# How much aluminium flattens the seed-end doping of a phosphorus-doped silicon crystal?

Suppose a silicon crystal grows from a well-mixed melt that contains phosphorus as the donor and aluminium as a compensating acceptor. Suppose also that the solid rejects both, so that both concentrations rise from seed to tail. I want their difference, the net doping, to start out with zero slope.

What ratio of the two do I need, and is the crystal still n-type at that ratio? Can this be seen in a model small enough to solve by hand, and does that model agree with the Scheil equation?

---

## Answer

Call the donor species 1 and the acceptor species 2. Let $k_1$ and $k_2$ be their segregation coefficients, and $C_1$ and $C_2$ their concentrations **in the solid at the seed end**. The net doping starts flat when

$$\frac{C_2}{C_1}=r\equiv\frac{1-k_1}{1-k_2}.\tag{1}$$

With both species present, this leaves species 1 in excess at the seed end if and only if $k_1$ lies strictly between $k_2$ and 1. For two rejected species the requirement is $k_2<k_1<1$.

Two frozen slices and the remaining melt are enough to derive (1), whatever the size of the slices. A third slice gives the curvature of the profile.

### Premises and conventions

1. Solid and melt have the same density. The solidified fraction of the charge is $g$. The crystal has a constant cross-section, so $g$ is proportional to the distance from the seed end.
2. The melt is uniform, and solute does not diffuse in the solid.
3. No solute enters or leaves the system of crystal and melt, and no melt is added.
4. Each species freezes into the solid at $k_i$ times its concentration in the melt. Each $k_i$ is a positive constant, independent of the other species.
5. The net doping $N$ is the donor concentration minus the acceptor concentration, and $N>0$ is called n-type. Its seed-end value is $N_0=C_1-C_2$.

I abbreviate

$$a_i=1-k_i ,$$

so that $a_i>0$ for a species that the solid rejects, and $r=a_1/a_2$. A subscript $i$ labels the species, and square brackets label the slice.

### The smallest model: two slices

Freeze the melt in steps $n=0,1,2,\dots$ Before step $n$ the melt has volume $V[n]$ and concentrations $L_i[n]$. In that step a fraction $f$ of the current melt freezes into a slice with the uniform concentrations

$$S_i[n]=k_iL_i[n],$$

and the remaining liquid is then mixed. I require $0<f<1$ and $fk_i<1$, so that some liquid and some of each solute remain after every step.

Conservation of species $i$ in one step reads

$$V[n]\,L_i[n]=fV[n]\,k_iL_i[n]+(1-f)V[n]\,L_i[n+1].$$

The volume cancels, and each step multiplies the melt concentration by the same factor:

$$q_i=\frac{1-fk_i}{1-f}=1+\lambda a_i,\qquad \lambda=\frac{f}{1-f}.\tag{2}$$

The first slice is the seed end, so $S_i[0]=C_i$. Slice $n$ then has the concentrations and the starting position

$$S_i[n]=C_i\,q_i^{\,n},\qquad g_n=1-(1-f)^n .\tag{3}$$

The net doping of the first two slices is

$$N[0]=C_1-C_2,\qquad N[1]=C_1(1+\lambda a_1)-C_2(1+\lambda a_2),$$

and their difference is

$$N[1]-N[0]=\lambda\,(a_1C_1-a_2C_2).\tag{4}$$

The slice size enters through the common factor $\lambda$, which is not zero. The two slices therefore have equal net doping if and only if $a_1C_1=a_2C_2$, which is condition (1). No expansion in $f$ was made.

Equation (4) says that each species gains the amount $\lambda a_iC_i$ from the first slice to the second. A less abundant species can match the gain of a more abundant one if its relative gain $\lambda a_i$ is larger in the same proportion.

Neither a slice nor a species can be removed from this model. One slice defines no difference along the axis. One species gives the difference $\lambda a_1C_1$, which does not vanish for $k_1\neq1$.

### Which species is in excess?

Inserting (1) into $N_0=C_1-C_2$ gives

$$N_0=C_1(1-r)=C_1\,\frac{k_1-k_2}{1-k_2}.\tag{5}$$

A positive acceptor concentration needs $r>0$, so $a_1$ and $a_2$ must have the same sign. An excess of donors needs $r<1$, so $|a_1|<|a_2|$. For $k_1,k_2\neq1$ the possibilities are these:

| Coefficients | Ratio | Outcome at the flattened seed end |
|---|---|---|
| $k_2<k_1<1$ | $0<r<1$ | species 1 in excess |
| $1<k_1<k_2$ | $0<r<1$ | species 1 in excess |
| $k_1<k_2<1$ or $1<k_2<k_1$ | $r>1$ | species 2 in excess |
| $k_1=k_2$ | $r=1$ | zero net doping in every slice |
| on opposite sides of 1 | $r<0$ | no solution with positive concentrations |

The species whose coefficient is closer to 1 is thus the majority at the flattened seed end. Your crystal, with both species rejected, is n-type at the seed end if $k_2<k_1<1$, and it turns p-type further along, at the position given by (14) below for continuous freezing. The same pair of coefficients cannot give a p-type seed end with zero slope.

From here on I take the coefficients to lie in one of the first two rows, where $a_1a_2>0$. For a prescribed $N_0$, equations (1) and (5) fix both concentrations:

$$C_1=N_0\,\frac{1-k_2}{k_1-k_2},\qquad C_2=N_0\,\frac{1-k_1}{k_1-k_2}.\tag{6}$$

The initial melt must contain $L_i[0]=C_i/k_i$, so the ratio to put into the **melt** is

$$\frac{L_2[0]}{L_1[0]}=\frac{k_1(1-k_1)}{k_2(1-k_2)}.\tag{7}$$

### The third slice

Combining (3) and (6), with $k_1-k_2=a_2-a_1$, gives the net doping of every slice:

$$\frac{N[n]}{N_0}=\frac{a_2(1+\lambda a_1)^n-a_1(1+\lambda a_2)^n}{a_2-a_1}.\tag{8}$$

For $n=2$ the terms linear in $\lambda$ cancel, and the numerator becomes $(a_2-a_1)+\lambda^2a_1a_2(a_1-a_2)$. Hence

$$N[0]=N[1]=N_0,\qquad N[2]=N_0\,(1-\lambda^2a_1a_2).\tag{9}$$

Since $a_1a_2>0$, the third slice has a lower net doping than the first two. The single adjustable ratio has been spent on equating the first two slices, so no choice of it makes all three equal.

For $k_2<k_1<1$ we have $q_2>q_1$, and the ratio of acceptors to donors, $r\,(q_2/q_1)^n$, grows with $n$. Treating $n$ as a real variable, this ratio reaches 1 at

$$n_*=\frac{\ln(1/r)}{\ln(q_2/q_1)},\qquad g_*^{(f)}=1-(1-f)^{n_*}.\tag{10}$$

All slices with $n>n_*$ are p-type.

### Numbers

Take a model silicon melt with the assumed coefficients $k_1=$ 0.35 for the donor, standing for phosphorus, and $k_2=$ 0.002 for the acceptor, standing for aluminium. All the numbers below belong to this model. Ask for a seed-end net doping of 10¹⁵ cm⁻³.

Equation (1) gives $r=$ 0.6513, so the net doping is a fraction 0.349 of the donor concentration. Equation (6) and $L_i[0]=C_i/k_i$ give:

| Species | Solid at the seed end (cm⁻³) | Initial melt (cm⁻³) |
|---|---|---|
| donor | 2.87 × 10¹⁵ | 8.19 × 10¹⁵ |
| acceptor | 1.87 × 10¹⁵ | 9.34 × 10¹⁷ |

The acceptor is the minority in the solid, yet by (7) the melt contains 114 times as much acceptor as donor.

Now choose $f=$ 0.1. The factors (2) are $q_1=$ 1.0722 and $q_2=$ 1.1109, and the first three slices are:

| $n$ | $g_n$ | $S_1[n]/N_0$ | $S_2[n]/N_0$ | $N[n]/N_0$ |
|---|---|---|---|---|
| 0 | 0 | 2.8678 | 1.8678 | 1.0000 |
| 1 | 0.10 | 3.0749 | 2.0749 | 1.0000 |
| 2 | 0.19 | 3.2970 | 2.3050 | 0.9920 |

Both species gain 0.2071 $N_0$ in the first step. In the second step the acceptor gains more than the donor, and the net doping drops by $\lambda^2a_1a_2N_0=$ 0.0080 $N_0$. Equation (10) gives $n_*=$ 12.1, so the first p-type slice has the index 13.

### Comparison with Scheil freezing

Let the solid now form continuously under the same five premises. Freezing a further fraction $dg$ removes the amount $k_iL_i\,dg$ from the melt, so

$$d\big[(1-g)L_i\big]=-k_iL_i\,dg\quad\Longrightarrow\quad(1-g)\frac{dL_i}{dg}=a_iL_i .$$

Integrating and multiplying by $k_i$ gives the Scheil equation for each species, and with it the net doping:

$$S_i(g)=C_i(1-g)^{k_i-1},\qquad N(g)=C_1(1-g)^{-a_1}-C_2(1-g)^{-a_2}.\tag{11}$$

The initial slope is

$$N'(0)=a_1C_1-a_2C_2=\frac{N[1]-N[0]}{\lambda},\tag{12}$$

where the second equality is (4). The Scheil slope and the two-slice difference therefore vanish at the same ratio (1). The table of cases and equations (5) to (7) follow from that ratio, so they hold for continuous freezing too.

With the concentrations (6), the flattened profile is

$$\frac{N(g)}{N_0}=\frac{a_2(1-g)^{-a_1}-a_1(1-g)^{-a_2}}{a_2-a_1}.\tag{13}$$

Its second derivative at the seed end is

$$N''(0)=N_0\,\frac{a_1a_2(a_1+1)-a_1a_2(a_2+1)}{a_2-a_1}=-a_1a_2N_0 .$$

By (9) this equals $(N[2]-2N[1]+N[0])/\lambda^2$. Three slices thus reproduce the seed-end curvature as well, for any allowed $f$.

Further along the crystal the two descriptions differ. Eliminating $n$ from (3) gives

$$S_i[n]=C_i(1-g_n)^{\kappa_i-1},\qquad \kappa_i=\frac{\ln(1-fk_i)}{\ln(1-f)}.$$

The slice values lie on a Scheil curve with $\kappa_i$ in place of $k_i$. By l'Hôpital's rule $\kappa_i\to k_i$ as $f\to0$, so thin slices recover (11). For $f=$ 0.1 the net doping compares as follows:

| $n$ | $g_n$ | Slices, eq. (8) | Scheil, eq. (13) |
|---|---|---|---|
| 1 | 0.100 | 1.000 | 0.996 |
| 2 | 0.190 | 0.992 | 0.984 |
| 5 | 0.410 | 0.904 | 0.879 |
| 10 | 0.651 | 0.414 | 0.343 |

In the continuous crystal the ratio of acceptors to donors is $S_2/S_1=r\,(1-g)^{k_2-k_1}$. For $1<k_1<k_2$ it falls with $g$, and the crystal keeps its type. For $k_2<k_1<1$ it grows without bound, and the crystal turns p-type at

$$g_*=1-r^{1/(k_1-k_2)} .\tag{14}$$

The next table lists the ratio found by solving $N[1]=N[0]$ numerically for each slice size, together with the crossing point (10). Its last row comes from (1) and (14).

| $f$ | Flattening ratio $C_2/C_1$ | Crossing point, (10) or (14) |
|---|---|---|
| 0.5 | 0.6513 | 0.7884 |
| 0.1 | 0.6513 | 0.7206 |
| 0.01 | 0.6513 | 0.7095 |
| 0.001 | 0.6513 | 0.7084 |
| Scheil | 0.6513 | 0.7083 |

The flattening ratio is the same in every row, while the crossing point approaches the Scheil value as the slices get thinner.

### What the flat start gains and costs

Differentiating (11) with $a_2C_2=a_1C_1$ gives

$$N'(g)=a_1C_1\left[(1-g)^{-a_1-1}-(1-g)^{-a_2-1}\right].$$

For $0<a_1<a_2$ the bracket is negative on $0<g<1$, so the net doping falls monotonically from its seed-end value.

Allow a deviation of $\delta=$ 10 % from $N_0$. A crystal with the donor alone follows $N_0(1-g)^{-a_1}$ and reaches the upper limit at $g=1-(1+\delta)^{-1/a_1}=$ 0.136. The counter-doped crystal (13) reaches the lower limit at $g=$ 0.384. In this model, counter-doping lengthens the part within tolerance by a factor of 2.8.

The plot below shows both Scheil profiles over the first half of the charge, for $k_1=$ 0.35 and $k_2=$ 0.002, together with the limits $1\pm\delta$. The crystal with the donor alone rises from the start and leaves the tolerance band through its upper edge. The counter-doped crystal starts with zero slope, bends downward, and leaves through the lower edge only at $g=$ 0.384.

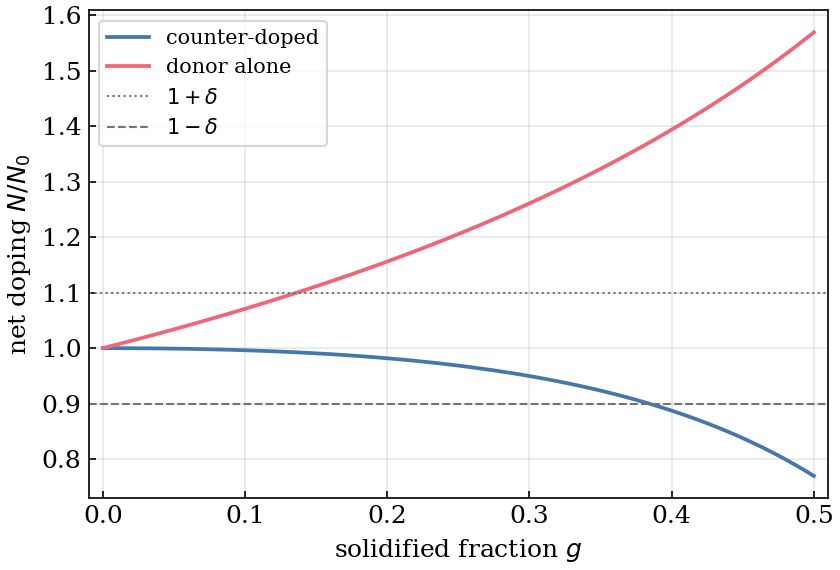

One cost is a larger total dopant content. From (6),

$$\frac{C_1+C_2}{N_0}=\frac{2-k_1-k_2}{k_1-k_2},$$

which is 4.74 for the model.

Another cost is sensitivity to dosing. If the acceptor content is multiplied by $1+\varepsilon$ at fixed donor content, the seed-end net doping changes by $-\varepsilon C_2$, and (12) gives the initial slope $-\varepsilon a_1C_1$. The relative change of the seed-end net doping is

$$\frac{\Delta N_0}{N_0}=-\varepsilon\,\frac{1-k_1}{k_1-k_2},$$

so a relative dosing error is magnified by a factor of 1.87 in the model. Both cost factors diverge as $k_2$ approaches $k_1$ from below, where condition (1) requires equal amounts of donor and acceptor in the solid and the net doping (5) vanishes at fixed $C_1$.